**Tendai:** Panel (b) shows late binding. The blue level is still sinking at 14 Å, so a wider wall will take it below zero, as in (a).

**Ioana:** I see levels of an almost empty sphere. At the right edge of (b), divide the orange and green energies by the blue one.

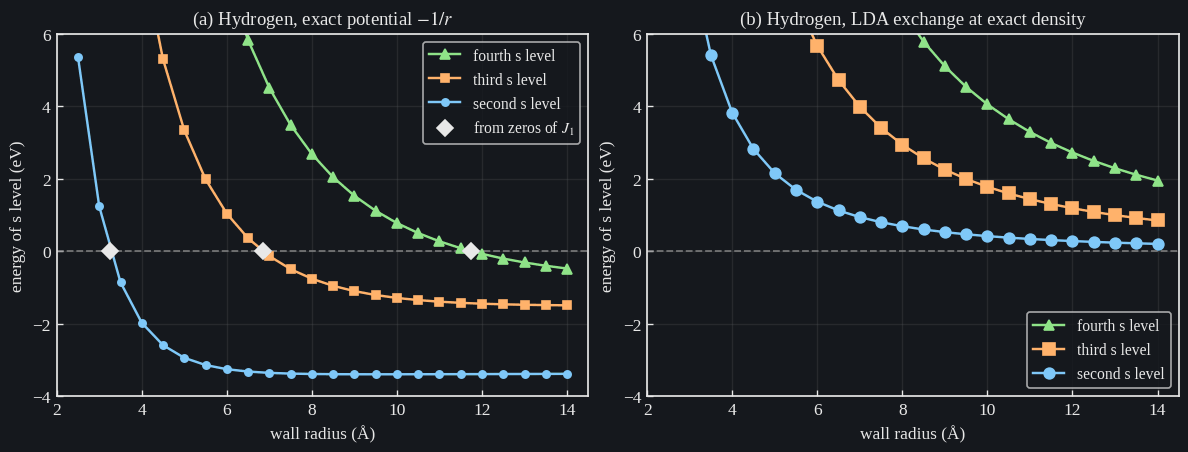

**Tendai:** Nearly the squares, 4 and 9. So the wall sets these energies, mostly as kinetic energy. Could a much wider wall still reveal a weakly bound state?

**Ioana:** One calculation can decide. Remove the wall and integrate the s equation outward at exactly zero energy, with $u$ as $r$ times the orbital. Wherever $u$ vanishes, a wall placed there would hold a level at zero. That's how the diamonds in (a) were found.

**Tendai:** And for (b), we keep its potential: LDA exchange from hydrogen's exact density, without correlation?

**Ioana:** Yes. Outside the atom, nucleus and electron cancel, and the exchange dies exponentially. There $u''\simeq0$, so $u$ becomes a straight line.

**Tendai:** The first node belongs to the 1s level, which isn't drawn. If the line after it heads back to the axis, blue will cross zero there.

**Ioana:** And if it heads away, no wall is wide enough.